\section*{Reset noise of a capacitive node and its removal by correlated double sampling}

\subsection*{Statement}

A detector node of capacitance $C$, reset through a resistance at temperature $T$, keeps a random charge when the reset switch opens. Its standard deviation, in units of the elementary charge $q$, is
\begin{equation}
N_{\mathrm r}=\frac{\sqrt{kTC}}{q},
\label{eq:ktc}
\end{equation}
whatever the value of the resistance. Here $k$ is the Boltzmann constant.

A source follower of voltage gain $A$ reads the node with the conversion gain
\begin{equation}
g=\frac{qA}{C}
\label{eq:gain}
\end{equation}
in volts per electron. Correlated double sampling takes two output samples a time $T_{\mathrm s}$ apart, both after the same reset, and subtracts the first from the second. The reset charge drops out of the difference $D$. Readout noise of one-sided spectral density $S_n(f)$ contributes the variance
\begin{equation}
\sigma_D^2=\int_0^\infty S_n(f)\,4\sin^2(\pi f T_{\mathrm s})\,df .
\label{eq:cds}
\end{equation}

Let the readout noise be white noise of density $S_{\mathrm w}$ plus $1/f$ noise of density $\kappa/f$, both passed through a single-pole low-pass filter of corner frequency $f_{\mathrm c}$. With $a=2\pi f_{\mathrm c}T_{\mathrm s}$ the result is
\begin{equation}
\sigma_D^2=2\sigma_{\mathrm w}^2\left(1-e^{-a}\right)+2\kappa\,J(a),
\qquad
\sigma_{\mathrm w}^2=\frac{\pi}{2}f_{\mathrm c}S_{\mathrm w},
\label{eq:total}
\end{equation}
\begin{equation}
J(a)=\gamma+\ln a-\frac12\left[e^{-a}\,\mathrm{Ei}(a)+e^{a}\,\mathrm{Ei}(-a)\right].
\label{eq:J}
\end{equation}
Here $\sigma_{\mathrm w}^2$ is the white-noise variance of one sample, $\gamma$ is Euler's constant, and the exponential integral is defined for real $x\neq0$ by
\begin{equation}
\mathrm{Ei}(x)=-\,\mathrm{P}\!\int_{-x}^{\infty}\frac{e^{-t}}{t}\,dt ,
\label{eq:Ei}
\end{equation}
where $\mathrm P$ denotes the principal value, needed when $x>0$. The white-noise variance tends to twice its single-sample value as $a\to\infty$. The $1/f$ contribution is finite, although its single-sample variance diverges when the $1/f$ law extends to zero frequency.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The capacitance $C$ and the gain $A>0$ are constants. Charge is counted positive in the sense in which collected carriers change it, and the output polarity is chosen so that one collected carrier raises the output by $g$.
\item During reset the node is connected through a resistance $R$ at temperature $T$ to a noiseless reference voltage $V_{\mathrm R}$. The connection lasts until the charge fluctuations are stationary. The thermal noise is classical.
\item Opening the switch leaves the node charge unchanged. The charge is then held, apart from $N$ signal carriers collected between the two samples. The number $N$ is treated as fixed, so the variances below exclude fluctuations of the signal itself.
\item The low-pass filter has the squared gain $1/(1+f^2/f_{\mathrm c}^2)$, hence unit gain at zero frequency. The held level has settled at the filter output before the first sample, and the signal step has settled before the second.
\item The readout noise $n(t)$ at the filter output has zero mean and is uncorrelated with the reset charge. Its white and $1/f$ parts are stationary and mutually uncorrelated. The $1/f$ part is first given the density $\kappa/f$ above a frequency $f_{\mathrm L}>0$ and zero below it; the limit $f_{\mathrm L}\to0$ is taken in the variance of the difference.
\item Spectral densities are one-sided: a variance is the integral of the density over $0<f<\infty$.
\end{enumerate}

\subsection*{Proof of the reset noise}

By Nyquist's theorem the resistance acts as a noiseless resistance in series with a random voltage $e(t)$ of one-sided density $4kTR$. Let $v$ be the deviation of the node voltage from $V_{\mathrm R}$. The current through the resistance, $(e-v)/R$, charges the capacitance, so
\begin{equation}
RC\,\frac{dv}{dt}+v=e(t).
\end{equation}
At frequency $f$ the response $v/e$ is $1/(1+2\pi i fRC)$. The density of $v$ is therefore $4kTR$ times the squared modulus of this response, and the variance is
\begin{equation}
\langle v^2\rangle=\int_0^\infty\frac{4kTR}{1+(2\pi fRC)^2}\,df .
\end{equation}
The substitution $u=2\pi fRC$ turns this into
\begin{equation}
\langle v^2\rangle=\frac{4kTR}{2\pi RC}\int_0^\infty\frac{du}{1+u^2}
=\frac{2kT}{\pi C}\cdot\frac{\pi}{2}=\frac{kT}{C}.
\label{eq:vvar}
\end{equation}
The resistance has cancelled: it multiplies the density and divides the bandwidth. The charge deviation is $\delta Q=Cv$, so
\begin{equation}
\langle\delta Q^2\rangle=C^2\,\frac{kT}{C}=kTC .
\label{eq:qvar}
\end{equation}
Division of the standard deviation by $q$ gives (\ref{eq:ktc}).

The resistance need not be linear. Suppose that the connecting element brings the node to thermal equilibrium with a bath at temperature $T$, and let the charge be a continuous variable. The energy of the capacitor and the reference source is, up to a constant,
\begin{equation}
E(Q)=\frac12\,\frac{Q^2}{C}-QV_{\mathrm R}
=\frac12\,\frac{(Q-CV_{\mathrm R})^2}{C}-\frac12\,CV_{\mathrm R}^2 .
\end{equation}
The Boltzmann distribution is then proportional to $\exp[-(Q-CV_{\mathrm R})^2/(2kTC)]$. This is a Gaussian of variance $kTC$, in agreement with (\ref{eq:qvar}).

When the switch opens, the instantaneous value of $\delta Q$ is retained. Over many resets the retained values have the variance of the stationary fluctuation, which is $kTC$. Within one reset cycle the retained value is a constant.

\subsection*{Proof of the cancellation and of the filter function}

Let $V_0$ be the output level that belongs to the mean reset charge. The two samples, at $t_1$ and $t_1+T_{\mathrm s}$, are
\begin{equation}
V_1=V_0+\frac{A}{C}\,\delta Q+n(t_1),
\end{equation}
\begin{equation}
V_2=V_0+\frac{A}{C}\,\delta Q+gN+n(t_1+T_{\mathrm s}).
\end{equation}
Both contain the same $\delta Q$, because the charge was held between them. Subtraction gives
\begin{equation}
D=V_2-V_1=gN+n(t_1+T_{\mathrm s})-n(t_1).
\label{eq:D}
\end{equation}
The reset charge has disappeared from each individual difference, and so has the level $V_0$. If the two samples instead followed different resets with independent charges $\delta Q_1$ and $\delta Q_2$, the difference would contain $A(\delta Q_2-\delta Q_1)/C$, whose variance is twice $A^2kT/C$. The cancellation thus rests on the use of a single reset.

For the remaining noise, let $\rho(\tau)=\langle n(t)n(t+\tau)\rangle$. Stationarity gives
\begin{equation}
\sigma_D^2=\langle[n(t_1+T_{\mathrm s})-n(t_1)]^2\rangle
=2\rho(0)-2\rho(T_{\mathrm s}).
\end{equation}
The Wiener--Khinchin theorem for a one-sided density reads
\begin{equation}
\rho(\tau)=\int_0^\infty S_n(f)\cos(2\pi f\tau)\,df .
\end{equation}
Inserting it, and using $2(1-\cos2\theta)=4\sin^2\theta$ with $\theta=\pi fT_{\mathrm s}$, gives (\ref{eq:cds}). The filter function vanishes at $f=0$, which expresses in the frequency domain the rejection of a constant level.

\subsection*{Two integrals from one contour}

With $x=f/f_{\mathrm c}$ one has $2\pi fT_{\mathrm s}=ax$. Both noise contributions follow from
\begin{equation}
F(a)=\int_0^\infty\frac{e^{iax}}{1+x^2}\,dx,\qquad a>0 .
\end{equation}
Integrate $e^{iaz}/(1+z^2)$ along the real axis from $0$ to $r$, along the quarter circle to $ir$, and back down the imaginary axis. Pass the pole at $z=i$ on its right by a small semicircle, so that the contour encloses no pole and the total is zero. On the quarter circle $|e^{iaz}|\le1$ and $|1+z^2|\ge r^2-1$. That part is at most $\pi r/[2(r^2-1)]$ and vanishes as $r\to\infty$.

The small semicircle is traversed clockwise and contributes $-\pi i$ times the residue $e^{-a}/(2i)$, that is $-\pi e^{-a}/2$. With $z=iy$ on the imaginary axis, the vanishing of the total gives
\begin{equation}
F(a)=\frac{\pi}{2}e^{-a}+i\,\mathrm P\!\int_0^\infty\frac{e^{-ay}}{1-y^2}\,dy .
\end{equation}
The real part is
\begin{equation}
\int_0^\infty\frac{\cos ax}{1+x^2}\,dx=\frac{\pi}{2}e^{-a}.
\label{eq:cosint}
\end{equation}

For the imaginary part, write $1/(1-y^2)=\frac12[1/(1-y)+1/(1+y)]$. In the first term substitute $t=a(y-1)$ and in the second $t=a(y+1)$:
\begin{equation}
\mathrm P\!\int_0^\infty\frac{e^{-ay}}{1-y}\,dy
=-e^{-a}\,\mathrm P\!\int_{-a}^{\infty}\frac{e^{-t}}{t}\,dt=e^{-a}\,\mathrm{Ei}(a),
\end{equation}
\begin{equation}
\int_0^\infty\frac{e^{-ay}}{1+y}\,dy
=e^{a}\int_a^\infty\frac{e^{-t}}{t}\,dt=-e^{a}\,\mathrm{Ei}(-a).
\end{equation}
Hence
\begin{equation}
\int_0^\infty\frac{\sin ax}{1+x^2}\,dx
=\frac12\left[e^{-a}\,\mathrm{Ei}(a)-e^{a}\,\mathrm{Ei}(-a)\right].
\label{eq:sinint}
\end{equation}

\subsection*{Proof for white noise}

The filtered white noise has the density $S_{\mathrm w}/(1+f^2/f_{\mathrm c}^2)$. One sample has the variance
\begin{equation}
\sigma_{\mathrm w}^2=f_{\mathrm c}S_{\mathrm w}\int_0^\infty\frac{dx}{1+x^2}
=\frac{\pi}{2}f_{\mathrm c}S_{\mathrm w}.
\end{equation}
For the difference, (\ref{eq:cds}) and (\ref{eq:cosint}) give
\begin{equation}
\sigma_{D,\mathrm w}^2
=2f_{\mathrm c}S_{\mathrm w}\int_0^\infty\frac{1-\cos ax}{1+x^2}\,dx
=2\sigma_{\mathrm w}^2\left(1-e^{-a}\right).
\label{eq:white}
\end{equation}
The term $e^{-a}$ is the correlation coefficient of the two noise samples. As $a\to\infty$ it vanishes and the variance doubles; as $a\to0$ the samples coincide and the variance goes to zero.

This doubling is the price of the cancellation. Take $\kappa=0$. A single sample $V_2$, compared with the known level $V_0$, has the variance $A^2kT/C+\sigma_{\mathrm w}^2$. The difference has the smaller variance if
\begin{equation}
\frac{A^2kT}{C}>\sigma_{\mathrm w}^2\left(1-2e^{-a}\right).
\label{eq:breakeven}
\end{equation}

\subsection*{Proof for $1/f$ noise}

With the lower limit $f_{\mathrm L}$, one sample has the variance
\begin{equation}
\kappa\int_{f_{\mathrm L}/f_{\mathrm c}}^\infty\frac{dx}{x(1+x^2)}
=\frac{\kappa}{2}\ln\left(1+\frac{f_{\mathrm c}^2}{f_{\mathrm L}^2}\right),
\label{eq:flicker1}
\end{equation}
since $\ln x-\frac12\ln(1+x^2)$ is an antiderivative of the integrand. It diverges as $f_{\mathrm L}\to0$. The difference has instead
\begin{equation}
\sigma_{D,\mathrm f}^2=2\kappa\int_{f_{\mathrm L}/f_{\mathrm c}}^\infty
\frac{1-\cos ax}{x(1+x^2)}\,dx .
\end{equation}
The integrand is at most $a^2x/2$, because $1-\cos ax\le a^2x^2/2$, and at most $2/x^3$. The first bound makes the integral converge at zero, the second at infinity. The limit $f_{\mathrm L}\to0$ therefore exists and equals $2\kappa J(a)$ with
\begin{equation}
J(a)=\int_0^\infty\frac{1-\cos ax}{x(1+x^2)}\,dx .
\label{eq:Jdef}
\end{equation}

To evaluate $J$, differentiate with respect to $a$. The differentiated integrand $\sin(ax)/(1+x^2)$ is bounded by the integrable function $1/(1+x^2)$, which permits differentiation under the integral. Thus $J'(a)$ is the right-hand side of (\ref{eq:sinint}). From (\ref{eq:Ei}), the derivative of $\mathrm{Ei}(a)$ is $e^a/a$ and that of $\mathrm{Ei}(-a)$ is $e^{-a}/a$. Differentiating the right-hand side of (\ref{eq:J}) gives
\begin{equation}
\frac1a-\frac12\left[\frac2a-e^{-a}\,\mathrm{Ei}(a)+e^{a}\,\mathrm{Ei}(-a)\right]
=\frac12\left[e^{-a}\,\mathrm{Ei}(a)-e^{a}\,\mathrm{Ei}(-a)\right],
\end{equation}
which is the same function. The two sides of (\ref{eq:J}) can then differ by a constant at most.

The constant follows from $a\to0$. Since $1-\cos ax\le ax$, (\ref{eq:Jdef}) gives $0\le J(a)\le\pi a/2$, so $J(a)\to0$. On the other side, $\mathrm{Ei}(\pm a)=\gamma+\ln a+O(a)$. The bracket in (\ref{eq:J}) then tends to $2(\gamma+\ln a)$ with an error that vanishes, and the right-hand side also goes to zero. The constant is zero and (\ref{eq:J}) is proved. The white and $1/f$ parts are uncorrelated, so their variances add to (\ref{eq:total}).

For large $a$, l'H\^opital's rule gives $e^{-a}\,\mathrm{Ei}(a)\to0$, and $|\mathrm{Ei}(-a)|\le e^{-a}/a$ gives $e^{a}\,\mathrm{Ei}(-a)\to0$. Hence
\begin{equation}
J(a)-\ln a\to\gamma\qquad(a\to\infty).
\label{eq:large}
\end{equation}
At fixed $T_{\mathrm s}$ the $1/f$ contribution grows without bound as $f_{\mathrm c}\to\infty$. The subtraction secures convergence at low frequency, and the low-pass filter secures it at high frequency.

\subsection*{Numerical illustration}

Consider a model source-follower node of a HgCdTe hybrid array with $C=$ 40 fF at $T=$ 40 K. The reset noise from (\ref{eq:ktc}) is 29.3 electrons, which corresponds by (\ref{eq:vvar}) to 0.118 mV at the node.

The readout parameters are assumed: gain $A=$ 0.8, white-noise density $S_{\mathrm w}=$ 2.5 × 10⁻¹⁵ $\mathrm{V^2/Hz}$ and $1/f$ coefficient $\kappa=$ 9 × 10⁻¹² $\mathrm{V^2}$, both referred to the output, corner frequency $f_{\mathrm c}=$ 10⁵ Hz, and sample spacing $T_{\mathrm s}=$ 0.05 ms. The conversion gain is then 3.20 × 10⁻⁶ V per electron. The sampling parameter is $a=$ 31.4, with $e^{-a}=$ 2.27 × 10⁻¹⁴ and $J(a)=$ 4.02.

Dividing the standard deviations by $g$ expresses them in electrons:

\begin{center}
\begin{tabular}{lr}
Contribution & Electrons (rms)\\
\hline
Reset noise, one sample & 29.3\\
White noise, one sample & 6.18\\
Reset noise, difference & 0\\
White noise, difference & 8.75\\
$1/f$ noise, difference & 2.66\\
Total, difference & 9.14
\end{tabular}
\end{center}

The total is the square root of (\ref{eq:total}) divided by $g$. In this model correlated double sampling replaces a reset noise of 29.3 electrons by a readout noise of 9.14 electrons, less than one third of it, even though the white-noise variance has doubled.

The plot below shows the noise of the difference against the corner frequency $f_{\mathrm c}$, with $T_{\mathrm s}=$ 0.05 ms and the other parameters held at the values above. The white-noise part rises nearly as $\sqrt{f_{\mathrm c}}$ and the $1/f$ part much more slowly. At the left the total lies far below the reset noise that the subtraction removes, but towards the right end it exceeds it, so the benefit depends on limiting the bandwidth.

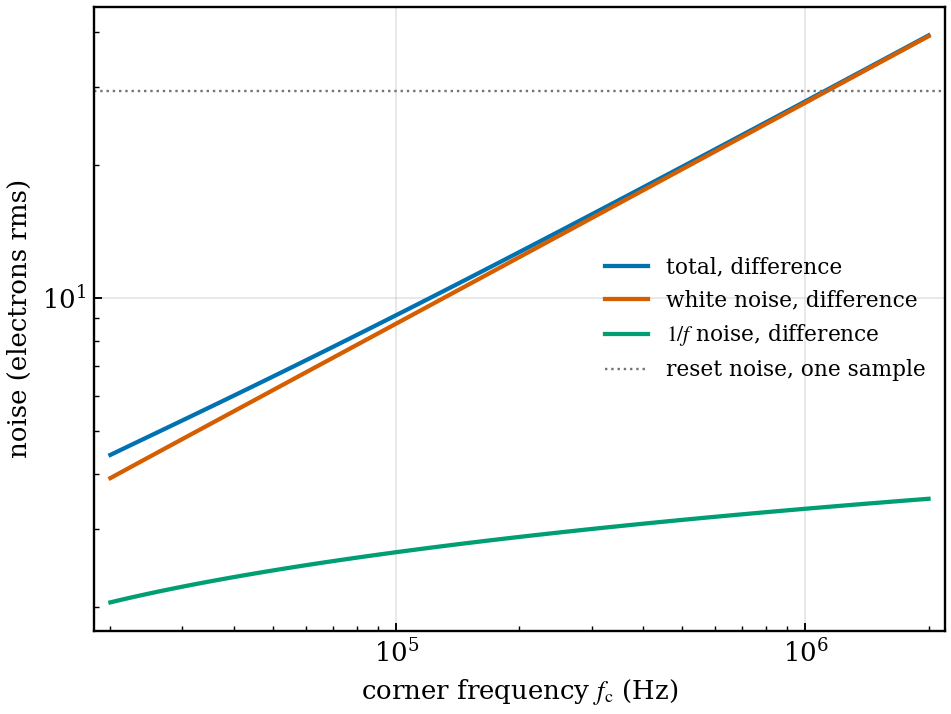

